# Resistance slope after a void spans a lined copper line

A void that fills the whole copper section of a line forces the current into the conducting liner, and the resistance rises as the void lengthens. The problems below find the slope of this rise and the time from spanning to a given fractional rise.

## Premises

1. The line is straight, with length $L$ and a uniform section. Its copper core has area $A_m$ and resistivity $\rho_m$. Its liner has area $A_b$ and resistivity $\rho_b$. Both are ohmic, and the surroundings are insulating.
2. Conduction is one-dimensional: each cross-section is an equipotential. The model has no resistance at the copper–liner interface and no spreading resistance at the ends of the void.
3. The temperature $T$ is constant and uniform, including in the liner beside the void.
4. A single void lies against a barrier at the cathode end. This barrier passes current and blocks copper atoms. The void has flat faces and length $\ell$, and the liner around it stays intact. Time $t$ is counted from the moment of spanning, when $\ell=\ell_0$.
5. The anode end opens into a sink for atoms, and the stress and vacancy concentration are uniform along the copper. No back stress opposes the drift.
6. The current $I$ is constant, except in Problem 5.

## Problem 1. Resistance per unit length

Find the resistance per unit length of a voided section and of an intact section, and the difference between them.

**Solution.** The copper and the liner separately have resistances per unit length

$$r_m=\frac{\rho_m}{A_m},\qquad r_b=\frac{\rho_b}{A_b}.$$

Define their ratio

$$\kappa=\frac{r_b}{r_m}=\frac{\rho_b A_m}{\rho_m A_b}.$$

In the voided section the liner carries the whole current, so the resistance per unit length is $r_b$.

In the intact section both conductors see the same axial field, of magnitude $E$. Their currents add, so $I=E/r_m+E/r_b$. Writing $E=I r_p$ gives the parallel value

$$r_p=\frac{r_m r_b}{r_m+r_b}=\frac{r_b}{1+\kappa}. \tag{1}$$

The liner there carries the fraction $r_p/r_b=1/(1+\kappa)$ of the current. Since $r_b=(1+\kappa)r_p$, turning a unit length of intact line into voided line adds the resistance

$$r_b-r_p=\kappa\,r_p. \tag{2}$$

## Problem 2. Resistance of the voided line

Find the resistance $R$ of a line with a spanning void of length $\ell$, relative to its void-free value $R_0$.

**Solution.** The void-free line has $R_0=r_pL$. With the void, a length $\ell$ of bare liner is in series with a length $L-\ell$ of intact line:

$$R=r_b\,\ell+r_p\,(L-\ell)=R_0+(r_b-r_p)\,\ell .$$

Inserting Eq. (2) and dividing by $R_0$ gives

$$\frac{R-R_0}{R_0}=\kappa\,\frac{\ell}{L}. \tag{3}$$

The fractional rise is the voided fraction of the line multiplied by $\kappa$. At the moment of spanning the resistance is therefore

$$R_s=R_0(1+u_0),\qquad u_0=\frac{\kappa\,\ell_0}{L}.$$

## Problem 3. Growth speed of the void

The electron wind pushes each copper atom toward the anode with a force $Z^*eE$. Here $e$ is the elementary charge and $Z^*$ is the magnitude of the effective charge number. Let $D$ be the effective atomic diffusivity, averaged over the copper section, and $\Omega$ the volume per atom. Find $d\ell/dt$.

**Solution.** For a drift that is linear in the force, the Einstein relation gives the speed as $D/(k_BT)$ times the force, with $k_B$ the Boltzmann constant. By premise 5 no other force acts, so the drift speed is

$$v_d=\mu E=\mu I r_p,\qquad \mu=\frac{DZ^*e}{k_BT}. \tag{4}$$

The atomic flux is $v_d/\Omega$, so $A_mv_d/\Omega$ atoms leave the line at the anode per unit time. None enter through the cathode barrier. The line holds $A_m(L-\ell)/\Omega$ atoms, and conservation of atoms requires

$$\frac{d}{dt}\,\frac{A_m(L-\ell)}{\Omega}=-\frac{A_mv_d}{\Omega},\qquad\text{so}\qquad \frac{d\ell}{dt}=v_d .$$

The void growth speed equals the drift speed. At constant current the field $Ir_p$ in the intact section does not depend on $\ell$. Hence $v_d$ is constant and

$$\ell(t)=\ell_0+v_dt. \tag{5}$$

## Problem 4. Resistance slope and time to a given rise

(a) Find $dR/dt$ after spanning.

(b) Find the time $t_x$ at which the resistance has risen above $R_s$ by a fraction $x$ of $R_0$, so that $x=(R-R_s)/R_0$.

(c) Find how both results change if the liner is left out of the intact section, with $v_d$ held the same.

**Solution.** (a) Insert Eq. (5) into the series resistance of Problem 2 and differentiate:

$$\boxed{\frac{dR}{dt}=v_d\,(r_b-r_p)=v_d\,\frac{\rho_b}{A_b}\,\frac{\kappa}{1+\kappa}} \tag{6}$$

The resistance rises linearly in time, and its slope depends on neither $L$ nor $\ell_0$. When the section and the resistivities are known, Eq. (6) converts a resistance slope into a void growth speed.

(b) By Eq. (3), a rise $x$ needs an extra void length $\Delta\ell=xL/\kappa$. The void gains this length in the time $\Delta\ell/v_d$:

$$\boxed{t_x=\frac{xL}{\kappa\,v_d}=\frac{xL}{v_d}\,\frac{\rho_mA_b}{\rho_bA_m}} \tag{7}$$

Equations (6) and (7) hold under premises 1 to 6 while $\ell_0+\Delta\ell<L$. A line twice as long takes twice as long to reach the same fractional rise, because $R_0$ doubles while the slope stays the same.

A failure criterion $f=(R-R_0)/R_0$, counted from the void-free value, corresponds to $x=f-u_0$. If $u_0\ge f$, the criterion is already met at spanning. Otherwise the lifetime is the time needed to span the line plus $t_x$.

Substituting Eqs. (1) and (4) into Eq. (7) gives the dependence on the current and the liner:

$$t_x=\frac{xL}{\mu I}\,\frac{A_b}{\rho_b}\left(1+\frac1\kappa\right). \tag{8}$$

(c) Leaving the liner out of the intact section replaces $r_p$ by $r_m$, both in $R$ and in $R_0$. The fractional rise after spanning becomes $(\kappa-1)\Delta\ell/L$. With primes marking this simplified model, and for $\kappa>1$,

$$\frac{dR'}{dt}=v_d\left(\frac{\rho_b}{A_b}-\frac{\rho_m}{A_m}\right),\qquad t_x'=\frac{xL}{v_d\left(\dfrac{\rho_bA_m}{\rho_mA_b}-1\right)}. \tag{9}$$

Dividing by Eqs. (6) and (7) gives

$$\frac{dR'/dt}{dR/dt}=\frac{(\kappa-1)(\kappa+1)}{\kappa^2}=1-\frac{1}{\kappa^2},\qquad \frac{t_x'}{t_x}=1+\frac{1}{\kappa-1}. \tag{10}$$

Both ratios tend to 1 as $\kappa$ grows.

## Problem 5. Constant voltage

The line is instead held at the voltage $IR_0$, where $I$ is now the current that the void-free line would draw. Find the time $t_V$ to the same rise $x$.

**Solution.** Let $u=\kappa\ell/L$, so that $R=R_0(1+u)$. The current is then $I/(1+u)$. By Eq. (4) the void grows at $v_d/(1+u)$, where $v_d$ is the speed at the current $I$. Thus

$$\frac{du}{dt}=\frac{\kappa\,v_d}{L\,(1+u)}.$$

Separate the variables and integrate from $u_0$ to $u_0+x$:

$$t_V=\frac{L}{\kappa v_d}\int_{u_0}^{u_0+x}(1+u)\,du=t_x\left(1+u_0+\frac{x}{2}\right). \tag{11}$$

The falling current slows the void, so the same rise takes longer than at constant current.

## Problem 6. Scatter from line to line

Consider a population of lines at constant current that differ in $D$ and are otherwise identical. Let $\ln D$ be normally distributed, with mean $\ln D_{50}$ and standard deviation $\sigma$. Find the distribution of $t_x$.

**Solution.** Equations (4) and (7) give $t_x\propto1/D$. If $t_{50}$ is the value of $t_x$ at $D_{50}$, then

$$\ln\frac{t_x}{t_{50}}=-\ln\frac{D}{D_{50}}.$$

The right side is normal with mean zero and standard deviation $\sigma$. So $t_x$ is lognormal, with median $t_{50}$ and the same $\sigma$. Let $\Phi$ be the standard normal distribution function. A fraction $p$ of the lines reach the rise $x$ within the time

$$t_p=t_{50}\,\exp(\sigma z_p),\qquad \Phi(z_p)=p, \tag{12}$$

each line being timed from its own moment of spanning.

## Problem 7. A Cu line with a 3 nm Ta liner

A trench of width $W=$ 50 nm, height $H=$ 100 nm and length $L=$ 200 µm has a Ta liner of thickness $b=$ 3 nm on its floor and both sidewalls. Cu fills the rest, under an insulating cap. The line carries 0.05 mA at 573 K.

The following are assumed parameters of a model line at this temperature. The results belong to the model and are not measured properties of Cu or Ta.

| Assumed parameter | Value |
|---|---|
| Core resistivity $\rho_m$ | 40 Ω·nm |
| Liner resistivity $\rho_b$ | 2000 Ω·nm |
| Median diffusivity $D_{50}$ | 20 nm²/s |
| Effective charge number $Z^*$ | 5 |
| Void length at spanning $\ell_0$ | 10 nm |
| Standard deviation $\sigma$ of $\ln D$ | 0.4 |

(a) For the median line, find the slope and the time to a rise $x=$ 0.1.

(b) Find the time to a criterion $f=$ 0.1, the time $t_V$, and the time $t_p$ for $p=$ 0.001.

(c) Repeat (a) for liners of 2 nm and 4 nm, keeping the trench, the current and the assumed parameters fixed.

**Solution.** (a) The areas are

- $A_m=(W-2b)(H-b)=$ 4268 nm²,
- $A_b=b\,(W+2H-2b)=$ 732 nm².

They give $r_m=$ 9.37 Ω/µm, $r_b=$ 2732 Ω/µm and $\kappa=$ 292. By Eq. (1), $r_p=$ 9.34 Ω/µm, so $R_0=$ 1868 Ω.

The field in the intact section is $E=$ 467 V/m, and Eq. (4) gives $v_d=$ 3.40 nm/h. By Eq. (6), the resistance rises at **9.27 Ω/h**.

The required rise of 187 Ω needs an extra void length $\Delta\ell=$ 68.6 nm, so the condition $\ell_0+\Delta\ell<L$ is met. By Eq. (7), this takes **20.1 h** after spanning.

The simplified Eq. (9) gives 20.2 h. By Eq. (10), its time is too long by the fraction 0.0034 and its slope is too low by the fraction 1.2 × 10⁻⁵.

(b) At spanning the resistance is already above $R_0$ by the fraction $u_0=$ 0.0146. The criterion $f$ leaves $x=$ 0.0854, which is reached after 17.2 h.

For the full rise $x=$ 0.1 at constant voltage, Eq. (11) gives $t_V=$ 21.5 h.

At constant current, $z_p=$ −3.09, and Eq. (12) gives $t_p=$ 5.85 h for the same full rise. This is 0.291 times the median.

(c) The same steps give:

| Liner (nm) | $\kappa$ | $R_0$ (Ω) | $dR/dt$ (Ω/h) | $t_x$ (h) |
|---|---|---|---|---|
| 2 | 458 | 1771 | 13.1 | 13.5 |
| 3 | 292 | 1868 | 9.27 | 20.1 |
| 4 | 208 | 1975 | 7.40 | 26.7 |

A thicker liner displaces copper and raises $R_0$, but it lowers the resistance of the bypass and lengthens $t_x$. From the thinnest liner to the thickest, $R_0$ grows by a factor of 1.12. The time after spanning grows by a factor of 1.97, which by Eq. (8) is the ratio of the two values of $A_b(1+1/\kappa)$.

The fractional rise $(R-R_s)/R_0$ of the median line is plotted against the time after spanning for the three liners, with the trench and the assumed parameters fixed. At the constant current of 0.05 mA each rise is linear, and it reaches 10% after 13.5, 20.1 and 26.7 h, from the thinnest liner to the thickest. At constant voltage the curve for the 3 nm liner bends below its straight line as the current falls, and reaches the same rise after 21.5 h.

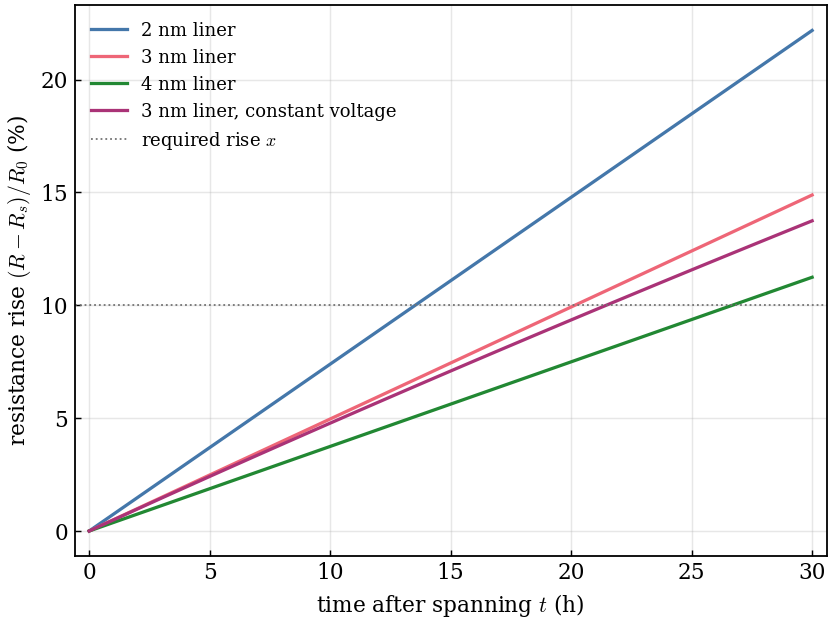

